Vacancy-limited oxygen permeation between a gas and a scavenger

An oxide film separates oxygen gas from a scavenger that binds oxygen. The oxygen flux through the film follows from two ingredients: how many vacancies the oxide holds at each oxygen pressure, and how vacancies and electrons move together without carrying a net current. At each prompt marked "Predict", cover the lines below it and write down an answer first.

1. Premises and conventions

The film is flat, with thickness L and uniform temperature T. The coordinate x runs from the gas face, x = 0, to the scavenger face, x = L. A flux is positive when it points toward the scavenger, and it is counted in moles per area and time. F is the Faraday constant, taken positive, and R is the gas constant.

The premises are these.

(a) The mobile defects are oxygen vacancies of relative charge +2, with molar concentration c, and electrons of charge −1, with molar concentration n. There are no dopants, holes or other charged defects. This is what intrinsic vacancy disorder means here: the vacancies and electrons both come from the oxide's own loss of oxygen.

(b) Both defects are dilute and ideal, with constant diffusion coefficients D_V and D_e. The metal sublattice is at rest.

(c) The film is locally neutral up to its faces, so n = 2c.

(d) No external circuit is connected, so the net electric current is zero.

(e) Defects and lattice oxygen are in local equilibrium at each x. The oxide at the gas face is in equilibrium with O2 at pressure p_high, and the oxide at the other face is in equilibrium with the scavenger.

(f) The state is steady, and transport through the film sets the rate.

The oxygen pressure p inside the solid is defined through the chemical potential of O2:

μ_O2 = μ° + RT ln(p/p0).

Here p0 is a freely chosen reference pressure. Thus p(x) is the pressure of an ideal O2 gas that would be in equilibrium with the oxide at x. At the scavenger face this equivalent pressure is p_low, with p_low < p_high. The definition requires no gas to be present there.

2. How many vacancies?

When an oxygen leaves its lattice site, half an O2 molecule forms, and one vacancy and two electrons stay behind:

O on its site ⇌ vacancy(2+) + 2 electrons + ½ O2.

Let φ be the electric potential. The electrochemical potentials of the defects are

η_V = μ_V° + RT ln c + 2Fφ,
η_e = μ_e° + RT ln n − Fφ,

where the concentrations in the logarithms are divided by a fixed unit concentration. Local equilibrium requires

η_V + 2η_e + ½ μ_O2 = constant.   (1)

The right side is the chemical potential of oxygen on its regular site. It is constant because dilute vacancies leave nearly all sites occupied.

Predict: does the electric potential affect the product of concentrations fixed by equation (1)?

It does not. The vacancy contributes +2Fφ and the two electrons contribute −2Fφ. What remains is the law of mass action,

c n² (p/p0)^(1/2) = K,   (2)

with K a function of temperature.

Predict: insert neutrality. With which power of p does c vary?

Setting n = 2c turns equation (2) into 4c³ (p/p0)^(1/2) = K. Solving for c gives

c = c0 (p/p0)^(−1/6),  c0 = (K/4)^(1/3).   (3)

The exponent has two sources. Half a molecule of O2 gives the power 1/2, and three defects whose concentrations rise together give the cube root. The minus sign says that less oxygen outside means more vacancies inside.

3. From concentrations to conductivities

A dilute species i with charge number z_i drifts and diffuses down its electrochemical potential:

j_i = −(D_i c_i / RT) dη_i/dx.   (4)

In a uniform region, dη_i/dx = z_i F dφ/dx. The current density z_i F j_i is then (z_i² F² D_i c_i / RT) times the electric field −dφ/dx. The factor in front of the field is the conductivity, so

σ_V = 4F² D_V c / RT,
σ_e = F² D_e n / RT = 2F² D_e c / RT.

With equation (3), the ionic conductivity becomes

σ_V = s0 (p/p0)^(−1/6),  s0 = 4F² D_V c0 / RT.   (5)

Thus s0 is the ionic conductivity that the law gives at p = p0.

Predict: the pressure changes across the film. Does the electronic share of the conductivity change too?

Divide the two conductivities:

σ_e/σ_V = D_e/(2D_V).

The concentration cancels. The electronic share

t_e = σ_e/(σ_V + σ_e) = D_e/(D_e + 2D_V)   (6)

is therefore the same at each x. Electronic conduction dominates when D_e ≫ 2D_V, and then t_e tends to 1.

4. Two carriers tied together

Vacancies carry the current density 2F j_V, and electrons carry −F j_e. Zero net current requires

j_e = 2 j_V.   (7)

Each vacancy that crosses a plane is accompanied by two electrons in the same direction. Solve equation (4) for the gradients, using the conductivities:

dη_V/dx = −4F² j_V/σ_V,
dη_e/dx = −F² j_e/σ_e = −2F² j_V/σ_e.

Predict: neither gradient is known separately. Which combination is fixed by the oxygen pressure?

Differentiate equation (1). Since dμ_O2/dx = RT d(ln p)/dx,

dη_V/dx + 2 dη_e/dx = −(RT/2) d(ln p)/dx.

The left side equals −4F² j_V (1/σ_V + 1/σ_e). Hence

j_V = (RT/8F²) [σ_V σ_e/(σ_V + σ_e)] d(ln p)/dx.   (8)

The bracket is the combination of two resistances in series: both carriers must move, so the poorer conductor limits the pair. Because σ_e/(σ_V + σ_e) = t_e, the bracket equals t_e σ_V.

Predict: the pressure falls toward the scavenger. Which way do the vacancies go?

The derivative d(ln p)/dx is negative, so j_V is negative, and vacancies move toward the gas. A vacancy moves by changing places with an oxygen ion, so the oxygen flux is −j_V. One O2 molecule contains two oxygen atoms, so the O2 flux is

J = −j_V/2 = −(RT/16F²) t_e σ_V d(ln p)/dx.   (9)

This is positive: oxygen travels from the gas to the scavenger.

5. Integrate across the film

In the steady state no vacancies accumulate, and none are created inside the film. Conservation then makes j_V, and with it J, independent of x.

Predict: equation (9) contains the unknown profile p(x). Must it be found before J can be calculated?

It need not be. Multiply equation (9) by dx and integrate from x = 0 to x = L. The left side becomes JL. On the right, the minus sign reverses the limits:

JL = (RT t_e/16F²) ∫ σ_V d(ln p), from ln p_low to ln p_high.

Set u = ln(p/p0), so that σ_V = s0 exp(−u/6). An antiderivative of exp(−u/6) is −6 exp(−u/6), which gives

∫ exp(−u/6) du = 6 [(p_low/p0)^(−1/6) − (p_high/p0)^(−1/6)].

The factor 6/16 reduces to 3/8:

J = t_e (3RT s0/8F²L) [(p_low/p0)^(−1/6) − (p_high/p0)^(−1/6)].   (10)

For dominant electronic conduction, t_e → 1, and the result is

J = (3RT s0/8F²L) [(p_low/p0)^(−1/6) − (p_high/p0)^(−1/6)].   (11)

The choice of p0 does not affect J. By equation (5), a new reference p0′ changes s0 into s0 (p0′/p0)^(−1/6). Each power in the bracket changes by the inverse factor, and the products stay the same.

6. A second route: diffusion with an internal field

The same flux can be found by solving for the electric field that ties the carriers together, with the vacancy concentrations at the faces taken from equation (3). Write y = (F/RT) dφ/dx and c′ = dc/dx. With n = 2c, equation (4) reads

j_V = −D_V (c′ + 2c y),
j_e = −2D_e (c′ − c y).

Predict: electrons diffuse faster than vacancies when D_e > D_V. What must the field do to keep the current zero?

It must hold the electrons back and pull the vacancies along. Inserting both fluxes into j_e = 2j_V gives

D_e (c′ − c y) = D_V (c′ + 2c y),

and therefore

y = [(D_e − D_V)/(D_e + 2D_V)] c′/c.   (12)

Put this into j_V. The sum 1 + 2(D_e − D_V)/(D_e + 2D_V) equals 3D_e/(D_e + 2D_V), so

j_V = −3 t_e D_V c′.   (13)

For t_e → 1, the vacancies diffuse with three times their own diffusion coefficient. One part of the three comes from their concentration gradient, and two parts come from the field set up by the electrons.

Since j_V and the coefficient are constant, c′ is constant, and c is a straight line between its values at the faces. With J = −j_V/2,

J = (3/2) t_e D_V (c_low − c_high)/L,   (14)

where c_low and c_high are the vacancy concentrations at p_low and p_high. The names refer to the pressures: c_low is the larger concentration. Replacing c0 in these concentrations by RT s0/(4F² D_V) from equation (5) turns equation (14) into equation (10). The two routes agree, including the factor 3/8.

7. What the result says

Let a = (p/p0)^(−1/6), with face values a_low and a_high. Since c = c0 a is linear in x,

a(x) = a_high + (a_low − a_high) x/L,  p(x) = p0 a(x)^(−6).   (15)

Predict: which change raises the flux more, a tenfold higher gas pressure or a tenfold lower scavenger pressure?

Write A = 3RT s0/(8F²L), so that J = A(a_low − a_high). Differentiation gives

∂J/∂(ln p_high) = A a_high/6,
−∂J/∂(ln p_low) = A a_low/6.

Because a_low > a_high, the flux responds more strongly to the scavenger. At fixed p_low it also has an upper bound: the subtracted term is positive, so J < A a_low however high p_high is made within the premises. The scavenger face supplies the vacancies, and more gas on the other side cannot raise their number there.

8. Numerical illustration: a model ZrO2 membrane

Take a model ZrO2 membrane with intrinsic vacancy disorder, obeying premises (a) to (f). The conditions are T = 1200 K, L = 0.01 cm, p_high = 1 Pa and p_low = 10⁻¹² Pa. The reference pressure is p0 = 10⁻⁶ Pa.

The material parameters are assumed: a vacancy number density of 10¹⁸ cm⁻³ at p0, D_V = 10⁻⁸ cm²/s and D_e = 0.01 cm²/s. The resulting flux belongs to this model, not to a measured ZrO2 sample.

First find the conductivity. Dividing the number density by the Avogadro constant gives c0, and equation (5) gives

s0 = 6.20 × 10⁻⁶ S/m.

Next test the electronic share. Equation (6) gives 1 − t_e = 2.00 × 10⁻⁶, so replacing equation (10) by equation (11) changes the flux by less than one part in a hundred thousand.

Predict: by what factor do the vacancy concentrations at the two faces differ?

The pressure ratio enters with the power 1/6. The face values are a_low = 10 and a_high = 0.100, a ratio of 100. Equation (11) now gives

J = 2.47 × 10⁻⁷ mol O2/(m² s).

Each molecule brings two atoms, so the scavenger receives 2.97 × 10¹³ oxygen atoms per cm² and second.

Three checks compare this answer with the premises.

Dilution: at the scavenger face the vacancy density is 1.00 × 10¹⁹ cm⁻³. For an assumed oxygen site density of 5 × 10²² cm⁻³, fewer than one site in a thousand is vacant.

Gas supply: an ideal gas of molecules of mass m = 32 amu at temperature T strikes a face at the Hertz–Knudsen rate p_high/√(2πmkT), with k the Boltzmann constant. The flux J uses less than one ten-thousandth of these arrivals, so the arrival rate does not rule out equilibrium at the gas face.

Neutrality: the field in equation (12) implies a charge density ρ = −ε d²φ/dx², by Poisson's equation, where ε is the permittivity. Since c′ is constant, differentiating equation (12) gives

ρ/(2Fc) = [(D_e − D_V)/(D_e + 2D_V)] εRT c′²/(2F²c³).

This ratio compares the space charge with the vacancy charge. It is largest where c is smallest, at the gas face. With an assumed relative permittivity of 25, it is 7.00 × 10⁻⁴ there. The space charge implied by the solution is thus less than one thousandth of the vacancy charge throughout the film.

Predict: is the pressure at mid-thickness near the geometric mean of the two face pressures?

The geometric mean is 1.00 × 10⁻⁶ Pa. Equation (15) instead gives 6.03 × 10⁻¹¹ Pa at x = L/2. The logarithm of the pressure falls more in the half next to the gas, where vacancies are scarcer and a steeper gradient is needed to carry the same flux.

Finally, change one face at a time. A tenfold increase of p_high multiplies J by 1.003. A tenfold decrease of p_low multiplies it by 1.473. In this model membrane the scavenger has the stronger control over the oxygen flux.

The flux climbs to 3.18 times its original value as p_low is lowered across the plotted range, while raising p_high by the same factors leaves it almost unchanged. Each curve follows equation (11) with one face pressure varied and the other held at its original value, p_high = 1 Pa or p_low = 10⁻¹² Pa; the temperature T = 1200 K and thickness L = 0.01 cm are fixed.

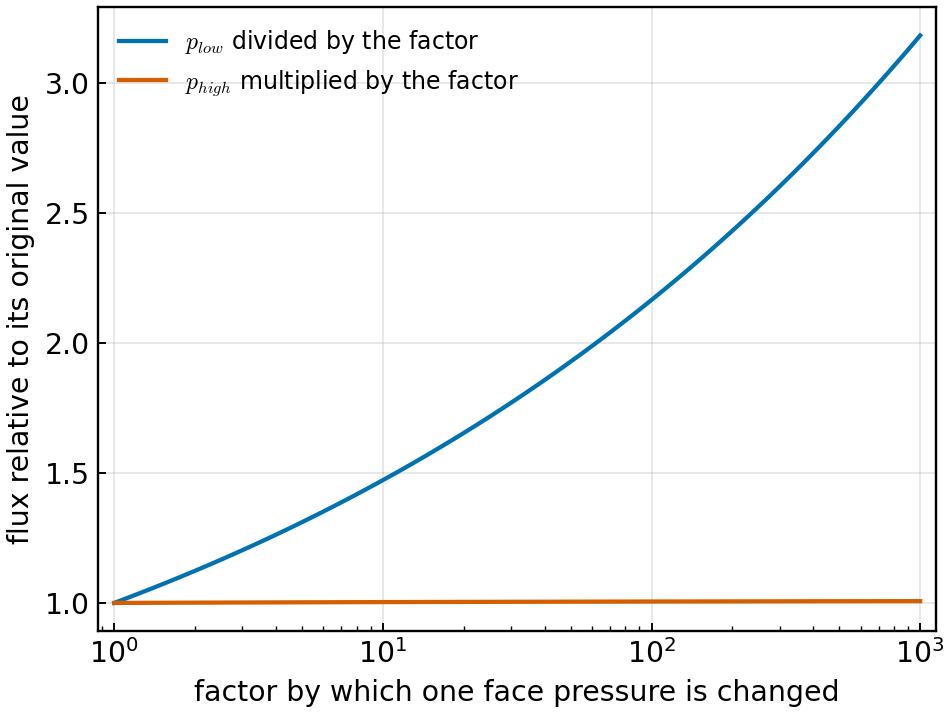

